# Interface states after stress at 250 K: a worked problem

Dear colleague,

the density of interface states in a reaction-diffusion model with atomic hydrogen follows from one balance at the interface and one diffusion equation. Here is the problem with all its data, followed by the solution.

## Problem

A model transistor with a gate oxide of thickness $d$ = 100 nm is held under constant negative gate bias at $T$ = 250 K. The stress breaks passivated bonds at the interface $x=0$. Each broken bond leaves one interface state and releases one neutral hydrogen atom, which diffuses into the oxide, $x>0$.

**Notation.** $N(t)$ is the areal density of broken bonds, $H(x,t)$ the volume density of hydrogen, and $N_0$ the initial areal density of passivated bonds. At $t=0$ there are no broken bonds and no free hydrogen.

**Premises.**

1. The interface reaction obeys $\dot N = k_f(N_0-N)-k_r N H(0,t)$.
2. The reaction is in quasi-equilibrium and $N\ll N_0$, so that the balance becomes $k_fN_0=k_rNH(0,t)$. This form is imposed from $t=0$ on.
3. The oxide acts as a half-space with uniform diffusivity $D$, without traps and without conversion to molecular hydrogen.
4. Each interface state carries one positive elementary charge $q$ at $x=0$.

**Data.** The following parameters of the model are assumed:

| Assumed parameter | Value |
|---|---|
| passivated bonds $N_0$ | 10¹³ cm⁻² |
| forward rate $k_f$ at the stress temperature and bias | 10⁻⁴ s⁻¹ |
| reverse rate $k_r$ at the stress temperature | 10⁻¹⁷ cm³ s⁻¹ |
| diffusion prefactor $D_0$ | 0.01 cm² s⁻¹ |
| diffusion barrier $E_D$ | 0.7 eV |
| relative permittivity $\varepsilon_r$ of the oxide | 3.9 |

The diffusivity is $D=D_0\exp(-E_D/k_BT)$.

**Questions.**

(a) Derive $N(t)$ with its prefactor.

(b) Find $N$ and the magnitude of the threshold shift after $t_1$ = 10⁴ s.

(c) Find the time $t_2$ at which the shift reaches 80 mV.

(d) Check the premises between $t_1$ and $t_2$ against a tolerance of 1 %.

## Solution

### (a) The quarter-power law

Write the quasi-equilibrium condition as

$$N(t)\,H(0,t)=K,\qquad K=\frac{k_fN_0}{k_r}.$$

The second relation between $N$ and $H(0,t)$ comes from diffusion. Hydrogen enters the oxide at the rate $\dot N$ per area:

$$\frac{\partial H}{\partial t}=D\frac{\partial^2H}{\partial x^2},\qquad -D\left.\frac{\partial H}{\partial x}\right|_{x=0}=\dot N .$$

One atom per unit area, released at $x=0$ a time $\tau$ earlier, has the profile

$$G(x,\tau)=\frac{e^{-x^2/4D\tau}}{\sqrt{\pi D\tau}},\qquad \int_0^\infty G\,dx=1 .$$

It solves the diffusion equation and has zero slope at $x=0$ for $\tau>0$, so no atom is lost there after its release. Adding the releases $\dot N(s)\,ds$ gives, at the interface,

$$H(0,t)=\int_0^t\frac{\dot N(s)}{\sqrt{\pi D(t-s)}}\,ds .$$

Try $N=At^n$ with $n>0$. The integral is then proportional to $t^{\,n-1/2}$, and the product $NH(0,t)$ to $t^{\,2n-1/2}$. The product has to be constant, so $n=1/4$. With $s=ut$,

$$H(0,t)=\frac{A\,t^{-1/4}}{4\sqrt{\pi D}}\int_0^1u^{-3/4}(1-u)^{-1/2}\,du .$$

The integral is the beta function $B(\tfrac14,\tfrac12)=\sqrt\pi\,\Gamma(\tfrac14)/\Gamma(\tfrac34)$. Since $\tfrac14\Gamma(\tfrac14)=\Gamma(\tfrac54)$,

$$H(0,t)=\frac{A}{\sqrt D}\,\frac{\Gamma(5/4)}{\Gamma(3/4)}\,t^{-1/4}.$$

Multiplication by $N=At^{1/4}$ and the condition $NH(0,t)=K$ fix $A^2=K\sqrt D\,\Gamma(3/4)/\Gamma(5/4)$. Hence

$$\boxed{N(t)=\left[\frac{\Gamma(3/4)}{\Gamma(5/4)}\right]^{1/2}\left(\frac{k_fN_0}{k_r}\right)^{1/2}(Dt)^{1/4}}$$

with the numerical prefactor 1.163.

**No other solution competes.** Let $F(x,t)=\int_x^\infty H\,dx'$ be the hydrogen beyond $x$. Then $F(0,t)=N$, $\partial_tF=D\,\partial_x^2F$ and $\partial_xF(0,t)=-K/N$. For two solutions with positive $N_1$ and $N_2$ at $t>0$, the difference $U=F_1-F_2$ obeys

$$\partial_xU(0,t)=\frac{K}{N_1N_2}\,U(0,t).$$

If $U$ and its slope decay at large $x$, integration by parts gives

$$\frac{d}{dt}\int_0^\infty\frac{U^2}{2}\,dx=-\frac{DK}{N_1N_2}\,U(0,t)^2-D\int_0^\infty(\partial_xU)^2dx\le0 .$$

If $\int_0^\infty F^2dx\to0$ as $t\to0$ for both solutions, the integral of $U^2$ starts at zero and cannot grow, so $U=0$. The quarter-power solution meets this condition. Indeed $F\le N$, and $\int_0^\infty F\,dx=\int_0^\infty xH\,dx\le 2N\sqrt{Dt/\pi}$, because the mean depth of a release of age $\tau$ is $2\sqrt{D\tau/\pi}$.

### (b) Density and threshold shift after $t_1$

The thermal energy is $k_BT$ = 21.5 meV, which gives

- $D$ = 7.74 × 10⁻¹⁷ cm² s⁻¹,
- $Dt_1$ = 7.74 × 10⁻¹³ cm²,
- $K$ = 1.00 × 10²⁶ cm⁻⁵.

The units combine as $(\mathrm{cm^{-5}})^{1/2}(\mathrm{cm^2})^{1/4}=\mathrm{cm^{-2}}$, and the boxed formula yields

$N(t_1)$ = 1.09 × 10¹⁰ cm⁻².

The hydrogen density at the interface is then $K/N(t_1)$ = 9.17 × 10¹⁵ cm⁻³.

With the charge at the interface and the oxide capacitance per area $C_{ox}=\varepsilon_r\varepsilon_0/d$ = 34.5 nF cm⁻², the shift has the magnitude

$$|\Delta V|=\frac{qN}{C_{ox}},$$

which is 50.6 mV at $t_1$.

### (c) Time to the limit

The limit corresponds to $N_2=C_{ox}|\Delta V|_{\rm lim}/q$ = 1.72 × 10¹⁰ cm⁻². Solving the boxed formula for time gives

$$t_2=\left[\frac{\Gamma(5/4)}{\Gamma(3/4)}\right]^2\frac{N_2^4}{K^2D}.$$

The units are $\mathrm{cm^{-8}}/(\mathrm{cm^{-10}}\,\mathrm{cm^2\,s^{-1}})=\mathrm{s}$. The result is

$t_2$ = 6.25 × 10⁴ s.

Time grows as the fourth power of the shift, so a doubled limit on the shift multiplies the time by 16 within the same premises.

### (d) Check of the premises

**Few broken bonds.** The ratio $N/N_0$ grows with time. Its largest value in the interval is 0.172 %, at $t_2$.

**Quasi-equilibrium.** The net rate is $\dot N=N/4t$, and its ratio to the forward rate $k_fN_0$ falls as $t^{-3/4}$. Its largest value in the interval is 0.0273 %, at $t_1$.

**Half-space.** Of the atoms released a time $\tau$ earlier, the half-space solution places the fraction $\operatorname{erfc}\!\left(d/2\sqrt{D\tau}\right)$ beyond $d$. This fraction grows with $\tau$, and no atom is older than $t$. The total fraction beyond $d$ is therefore at most $\operatorname{erfc}\!\left(d/2\sqrt{Dt}\right)$, which at $t_2$ equals 0.130 %.

All three values lie below the tolerance. The density, the shift and the time belong to the model with its assumed parameters.

Time $t$ is varied in the plot of the three ratios from the check, with $T$ = 250 K, $d$ = 100 nm and the assumed parameters held fixed. Between $t_1$ and $t_2$ all three curves stay below the tolerance. Well before $t_1$ the net rate is too large a part of the forward rate, and beyond $t_2$ the bound on the fraction beyond $d$ rises steeply through the tolerance.

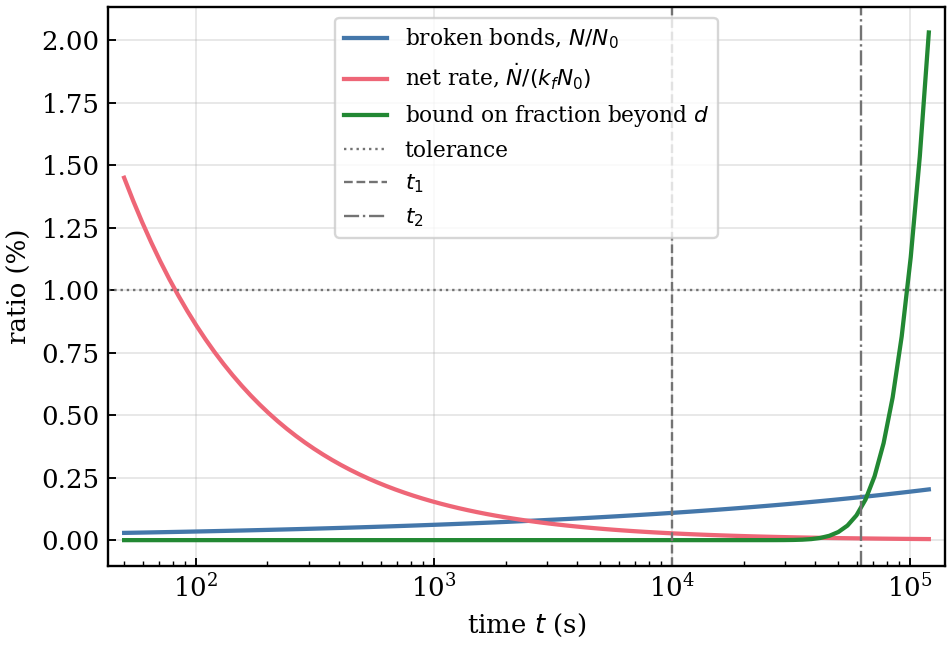

